\section*{Both tunnel rates of a quantum dot from the current at opposite bias}

A quantum dot is coupled through two tunnel barriers to a left lead $L$ and a right lead $R$. Its lowest orbital level is $d$-fold degenerate. We work at the 0--1 transition, where the dot alternates between being empty and holding one electron.

The electron charge is $-e$, with $e>0$. A bias $V$ is applied symmetrically, $V_L=-V/2$ and $V_R=+V/2$, so the Fermi levels of the leads are $\mu_L=eV/2$ and $\mu_R=-eV/2$. The current $I$ is $e$ times the net number of electrons passing from left to right per unit time. For $V>0$ the dot is filled from the left and $I$ is positive. We use four premises.

\begin{enumerate}
\item Each lead $\alpha=L,R$ is in equilibrium at temperature $T$. Its occupation at the transition energy $\varepsilon$ is $f_\alpha=1/[1+\exp((\varepsilon-\mu_\alpha)/k_BT)]$.
\item Each dot state couples to its own set of lead states, so that tunnelling conserves the labels of the state (spin and valley). The dot is described by occupation probabilities.
\item Tunnelling is sequential, with golden-rule rates and $\hbar d(\Gamma_L+\Gamma_R)\ll k_BT$. An electron enters one specified state of the empty dot from lead $\alpha$ at the rate $\Gamma_\alpha f_\alpha$, and leaves it for that lead at the rate $\Gamma_\alpha(1-f_\alpha)$. Thus $\Gamma_\alpha$ is a rate per state.
\item The rates $\Gamma_L$ and $\Gamma_R$ are the same for all $d$ states and do not depend on energy or bias.
\end{enumerate}

\subsection*{Problem 1. The bias window}

The dot has capacitances $C_L$ and $C_R$ to the leads and $C_G$ to a gate at potential $V_G$, with sum $C$. In the constant-interaction model, $N$ electrons in a level of orbital energy $\varepsilon_0$ have the energy
\begin{equation}
E(N)=N\varepsilon_0+\frac{(-Ne+C_LV_L+C_RV_R+C_GV_G)^2}{2C}.
\end{equation}
The next orbital lies higher by $\Delta$. Find the biases at which, for both signs of $V$, the 0--1 transition lies between the Fermi levels, at least a margin $\delta>0$ from each, while all other addition energies lie at least $\delta$ above both.

\textbf{Solution.} With the charging energy $U=e^2/C$, the first electron is added at
\begin{equation}
\varepsilon=E(1)-E(0)=\varepsilon_G+\kappa eV,\qquad \kappa=\frac{C_L-C_R}{2C},
\end{equation}
where $\varepsilon_G=\varepsilon_0+U/2-eC_GV_G/C$ and $|\kappa|<1/2$. We set the gate so that $\varepsilon_G=0$. The transition is then at a distance $(1/2-\kappa)e|V|$ from $\mu_L$ and $(1/2+\kappa)e|V|$ from $\mu_R$, for either polarity.

Since $E(2)-2E(1)+E(0)=U$, a second electron needs at least $\varepsilon+U$. A first electron in the next orbital needs $\varepsilon+\Delta$. The lower of these is $\varepsilon+W$, with $W=\min(U,\Delta)$. In the less favourable polarity the higher Fermi level is $(1/2+|\kappa|)e|V|$ above $\varepsilon$. The two conditions are therefore
\begin{equation}
\left(\tfrac12-|\kappa|\right)e|V|\ge\delta,\qquad
W-\left(\tfrac12+|\kappa|\right)e|V|\ge\delta .
\label{eq:window}
\end{equation}
``Large bias'' on this page means that both hold with $\delta\gg k_BT$. As a further premise for this window, we restrict the dot to the empty state and the $d$ one-electron states.

\subsection*{Problem 2. The stationary current}

Set up the rate equation for these $d+1$ states and find the stationary current for arbitrary $f_L$ and $f_R$.

\textbf{Solution.} Let $P_0$ be the probability of the empty dot and $p_i$ that of state $i$. The rates into and out of one state, summed over the leads, are
\begin{equation}
a=\Gamma_Lf_L+\Gamma_Rf_R,\qquad b=\Gamma_L(1-f_L)+\Gamma_R(1-f_R),
\end{equation}
and $\dot p_i=aP_0-bp_i$. Summing over $i$ gives, for $P_1=\sum_ip_i=1-P_0$,
\begin{equation}
\dot P_1=d\,aP_0-bP_1 .
\label{eq:master}
\end{equation}
The factor $d$ multiplies the entry rate because an arriving electron has $d$ states to choose from. It is absent from the exit rate because the departing electron occupies one state. The stationary solution is
\begin{equation}
P_0=\frac{b}{d\,a+b},\qquad P_1=\frac{d\,a}{d\,a+b}.
\label{eq:prob}
\end{equation}
The current through the left barrier is $I=e\Gamma_L[d\,f_LP_0-(1-f_L)P_1]$. In the combination $f_Lb-(1-f_L)a$ the terms in $\Gamma_L$ cancel, leaving $\Gamma_R(f_L-f_R)$. Hence
\begin{equation}
I=\frac{e\,d\,\Gamma_L\Gamma_R\,(f_L-f_R)}{\Gamma_L[1+(d-1)f_L]+\Gamma_R[1+(d-1)f_R]}.
\label{eq:current}
\end{equation}

\subsection*{Problem 3. The two plateaus}

Find the magnitudes $I_+$ and $I_-$ of the current at large positive and large negative bias. Bound the thermal deviation of Eq.~\eqref{eq:current} from these values at a finite margin $\delta$.

\textbf{Solution.} Filling from the left means $f_L\to1$ and $f_R\to0$; filling from the right means the reverse. Equation~\eqref{eq:current} then gives two bias-independent values, the plateaus
\begin{equation}
I_+=\frac{e\,d\,\Gamma_L\Gamma_R}{d\,\Gamma_L+\Gamma_R},\qquad
I_-=\frac{e\,d\,\Gamma_L\Gamma_R}{\Gamma_L+d\,\Gamma_R}.
\label{eq:plateaus}
\end{equation}
The mean time per transferred electron, $\tau_\pm=e/I_\pm$, is the mean wait for entry plus the mean wait for exit:
\begin{equation}
\tau_+=\frac{1}{d\,\Gamma_L}+\frac{1}{\Gamma_R},\qquad
\tau_-=\frac{1}{\Gamma_L}+\frac{1}{d\,\Gamma_R}.
\label{eq:times}
\end{equation}
Reversing the bias moves the factor $d$ from one barrier to the other.

For the bound, take $V>0$ and write $u=1-f_L$ and $v=f_R$. Both are smaller than $1/2$ and smaller than $\exp(-\delta/k_BT)$. Dividing Eq.~\eqref{eq:current} by $I_+$ gives
\begin{equation}
\frac{I}{I_+}=\frac{1-u-v}{Q},\qquad
Q=1+(d-1)\frac{\Gamma_Rv-\Gamma_Lu}{d\,\Gamma_L+\Gamma_R}.
\end{equation}
The denominator obeys $1-u\le Q\le1+(d-1)v$. The first inequality gives $I\le I_+$. The second, together with
\begin{equation}
(1-u-d\,v)[1+(d-1)v]=1-u-v-(d-1)v(u+d\,v),
\end{equation}
gives $I/I_+\ge1-u-d\,v$. Exchanging $L$ and $R$ covers negative bias, so
\begin{equation}
0\le1-\frac{|I|}{I_\pm}\le(d+1)\exp(-\delta/k_BT).
\label{eq:bound}
\end{equation}

\subsection*{Problem 4. Solving for both rates}

Express $\Gamma_L$ and $\Gamma_R$ through $I_+$ and $I_-$ for known $d$. Which pairs of currents are compatible with the model?

\textbf{Solution.} Equations~\eqref{eq:times} are linear in $1/\Gamma_L$ and $1/\Gamma_R$, and by premise 4 the same two unknowns appear at both polarities. Their determinant is $1/d^2-1$. For $d=1$ it vanishes: both currents equal $e\Gamma_L\Gamma_R/(\Gamma_L+\Gamma_R)$, and the rates cannot be separated. For $d\ge2$ we eliminate one rate at a time,
\begin{equation}
d\,\tau_--\tau_+=\frac{d^2-1}{d\,\Gamma_L},\qquad
d\,\tau_+-\tau_-=\frac{d^2-1}{d\,\Gamma_R}.
\end{equation}
Inserting $\tau_\pm=e/I_\pm$ gives the central result,
\begin{equation}
\boxed{\;\Gamma_L=\frac{d^2-1}{e\,d}\,\frac{I_+I_-}{d\,I_+-I_-},\qquad
\Gamma_R=\frac{d^2-1}{e\,d}\,\frac{I_+I_-}{d\,I_--I_+}\;}
\label{eq:rates}
\end{equation}
Both rates are positive and finite when the ratio $r=I_+/I_-$ satisfies
\begin{equation}
\frac1d<r<d ,
\label{eq:range}
\end{equation}
and a ratio outside this interval contradicts the model with that $d$. In terms of the barrier asymmetry $\rho=\Gamma_L/\Gamma_R$,
\begin{equation}
r=\frac{\rho+d}{d\,\rho+1},\qquad \rho=\frac{d-r}{d\,r-1}.
\label{eq:ratio}
\end{equation}
The derivative of $r$ with respect to $\rho$ is $(1-d^2)/(d\,\rho+1)^2$, which is negative. The ratio therefore falls steadily from $d$ to $1/d$ as $\rho$ grows, passing through 1 at $\rho=1$. It follows that the larger current flows when the dot is filled through the barrier with the smaller rate.

\subsection*{Problem 5. Propagation of reading errors}

The two currents carry independent errors of the same relative standard deviation $s$. Find the relative standard deviations $s_L$ and $s_R$ of the rates, to first order in $s$.

\textbf{Solution.} Logarithmic differentiation of Eq.~\eqref{eq:rates}, for small relative changes $y_\pm$ of $I_\pm$, gives the relative changes of the rates,
\begin{equation}
y_L=\frac{d\,r\,y_--y_+}{d\,r-1},\qquad
y_R=\frac{d\,y_+-r\,y_-}{d-r}.
\end{equation}
Independent errors add in quadrature, so
\begin{equation}
s_L=s\,\frac{\sqrt{d^2r^2+1}}{d\,r-1},\qquad
s_R=s\,\frac{\sqrt{d^2+r^2}}{d-r}.
\label{eq:errors}
\end{equation}
Equation~\eqref{eq:ratio} gives $d-r=(d^2-1)\rho/(d\,\rho+1)$. For $\Gamma_L\ll\Gamma_R$, therefore, $s_R$ grows as $1/\rho$ while $s_L$ stays finite: the faster barrier contributes little to either time in Eq.~\eqref{eq:times} and is the less well determined. A gain error common to both readings, $y_+=y_-$, rescales both rates by the same factor and leaves $\rho$ unchanged.

\subsection*{Problem 6. Split levels and unequal rates}

Give state $i$ its own energy $\varepsilon_i$ and its own rates $\Gamma_{Li}$ and $\Gamma_{Ri}$, still independent of bias. Find conditions under which Eq.~\eqref{eq:rates} survives.

\textbf{Solution.} First assume that there are no transitions between the dot states. Define $f_{\alpha i}$, $a_i$ and $b_i$ for each state as in Problem 2. Stationarity gives $p_i=P_0a_i/b_i$, and normalisation fixes $P_0$. The cancellation found in Problem 2 occurs for each state separately, so
\begin{equation}
I=e\,\frac{\sum_i\Gamma_{Li}\Gamma_{Ri}(f_{Li}-f_{Ri})/b_i}{1+\sum_ia_i/b_i}.
\label{eq:general}
\end{equation}
When all $\varepsilon_i$ lie between the Fermi levels, many $k_BT$ from each, the energies drop out and the plateaus are
\begin{equation}
I_+=\frac{e\sum_i\Gamma_{Li}}{1+\sum_i\Gamma_{Li}/\Gamma_{Ri}},\qquad
I_-=\frac{e\sum_i\Gamma_{Ri}}{1+\sum_i\Gamma_{Ri}/\Gamma_{Li}}.
\label{eq:unequal}
\end{equation}
If all states share one asymmetry $\Gamma_{Li}/\Gamma_{Ri}=\rho$, the sums in the denominators are $d\,\rho$ and $d/\rho$. We then recover Eq.~\eqref{eq:plateaus} with the rates averaged over the $d$ states, and Eq.~\eqref{eq:rates} returns these averages.

Now allow transitions between the dot states, but take the tunnel rates equal for all states. Such transitions move probability among the $p_i$ and cancel in their sum. On a plateau all states have the same $a$ and $b$, so Eq.~\eqref{eq:master} is unchanged and Eq.~\eqref{eq:rates} holds at any relaxation rate. In both cases $d$ counts the states inside the bias window, whether or not their energies coincide.

\subsection*{Problem 7. A Si/SiGe dot with fourfold spin-valley degeneracy}

Consider a model Si/SiGe dot at zero magnetic field. Its lowest orbital is assumed to carry two spin states in each of two degenerate valleys, so that $d=4$. Assume also $C_L=8.0 \times 10^{-18}$~F, $C_R=1.2 \times 10^{-17}$~F, $C_G=2.0 \times 10^{-17}$~F and $\Delta=2$~meV. The readings of the exercise, at $T=0.15$~K and $|V|=0.4$~mV, are $I_+=10$~pA and $I_-=4$~pA, each with an independent error of $2$\,\%. All results below belong to this model.

\begin{enumerate}
\item[(a)] Check that the readings lie on the plateaus.
\item[(b)] Find both rates and their errors, and check the weak-coupling condition.
\item[(c)] Could a spin doublet with equal rates produce the readings?
\item[(d)] Find the effect of an assumed valley splitting $E_v=0.05$~meV, without relaxation.
\item[(e)] Repeat the extraction if the two valleys have left rates $(1\pm x)\Gamma_L$, with an assumed $x=0.3$, a common right rate and no relaxation.
\end{enumerate}

\textbf{Solution.} (a) The capacitances give $U=4.01$~meV and $\kappa=-0.050$. Since $\Delta<U$, we have $W=\Delta$. The left-hand sides of the two conditions~\eqref{eq:window} are $0.180$~meV and $1.78$~meV. The smaller one is the margin, $\delta=13.9\,k_BT$. By Eq.~\eqref{eq:bound} the thermal deviation from either plateau is at most $4.5$ parts per million (ppm), far below the reading error.

(b) The ratio $r=2.50$ satisfies Eq.~\eqref{eq:range}. For $d=4$, Eq.~\eqref{eq:rates} gives
\begin{equation}
\Gamma_L=\frac{15}{4e}\,\frac{I_+I_-}{4I_+-I_-}=26.0\ \mu\mathrm{s}^{-1},
\end{equation}
\begin{equation}
\Gamma_R=\frac{15}{4e}\,\frac{I_+I_-}{4I_--I_+}=156\ \mu\mathrm{s}^{-1}.
\end{equation}
The right barrier is faster by a factor of $6.0$. From Eq.~\eqref{eq:errors}, the relative errors are $2.2$\,\% for $\Gamma_L$ and $6.3$\,\% for $\Gamma_R$. The weak-coupling parameter of premise 3 is $\hbar d(\Gamma_L+\Gamma_R)/k_BT=0.037$, small compared with 1.

By Eq.~\eqref{eq:prob}, the dot is occupied with probability $0.40$ when filled from the left and $0.96$ when filled from the right. In the second case the electron spends most of each cycle waiting to leave through the slow left barrier, which accounts for the smaller current.

(c) No. For $d=2$, Eq.~\eqref{eq:range} requires $r<2$, and Eq.~\eqref{eq:rates} would return the negative value $\Gamma_R=-187\ \mu\mathrm{s}^{-1}$. Every integer $d>r$ gives positive rates, so the readings set the lower bound $d\ge3$. The value $d=4$ is an input of the model.

The lower bound on $d$ comes from the limited range of the plateau ratio $r=(\rho+d)/(d\,\rho+1)$, plotted here against the barrier asymmetry $\rho$ for $d=2$, 3 and 4. Each curve falls from $d$ to $1/d$, so the curve of the spin doublet never reaches the ratio of the readings, $r=2.50$. The curves for $d=3$ and $d=4$ cross this value at $\rho=0.077$ and $\rho=0.17$ respectively, so the readings fix the asymmetry only once $d$ is known.

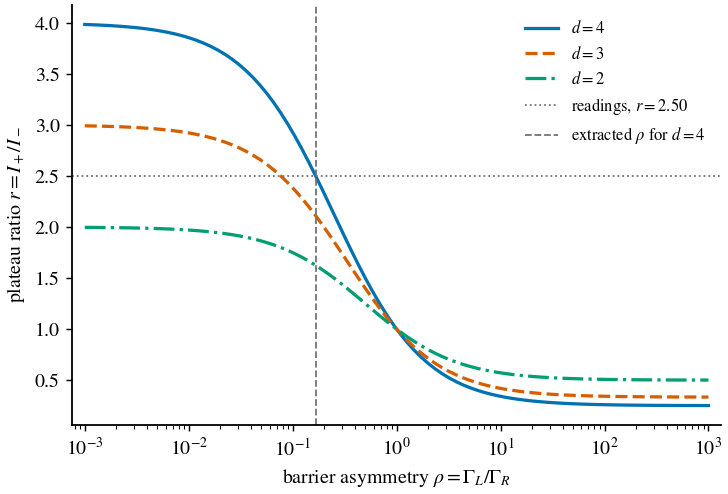

(d) Place the lower spin doublet at $\varepsilon$ and the upper one at $\varepsilon+E_v$. The smallest distance of either doublet from a Fermi level is now $\delta-E_v=10.1\,k_BT$. With the rates from (b), Eq.~\eqref{eq:general} gives current magnitudes that fall short of $I_+$ by $2.0$~ppm and of $I_-$ by $6.2$~ppm. Both shifts are far below the reading error, so the extraction with $d=4$ stands at this splitting.

(e) Each valley contributes two spin states to the sums in Eq.~\eqref{eq:unequal}, and $\Gamma_L$ now denotes the valley average. Using $1/(1+x)+1/(1-x)=2/(1-x^2)$, we find
\begin{equation}
\tau_+=\frac{1}{4\Gamma_L}+\frac{1}{\Gamma_R},\qquad
\tau_-=\frac{1}{(1-x^2)\Gamma_L}+\frac{1}{4\Gamma_R}.
\end{equation}
The same elimination as in Problem 4 yields
\begin{equation}
\Gamma_L=\frac{15+x^2}{4(1-x^2)(4\tau_--\tau_+)},\qquad
\frac{1}{\Gamma_R}=\tau_+-\frac{1}{4\Gamma_L}.
\end{equation}
The readings now give $\Gamma_L=28.7\ \mu\mathrm{s}^{-1}$ and $\Gamma_R=136\ \mu\mathrm{s}^{-1}$. These are $11$\,\% above and $13$\,\% below the values in (b), and both shifts exceed the errors found there. The two currents are reproduced in either case, so they cannot determine $x$ as well. With four equally coupled spin-valley states they fix both rates, at $\Gamma_L=26.0\ \mu\mathrm{s}^{-1}$ and $\Gamma_R=156\ \mu\mathrm{s}^{-1}$.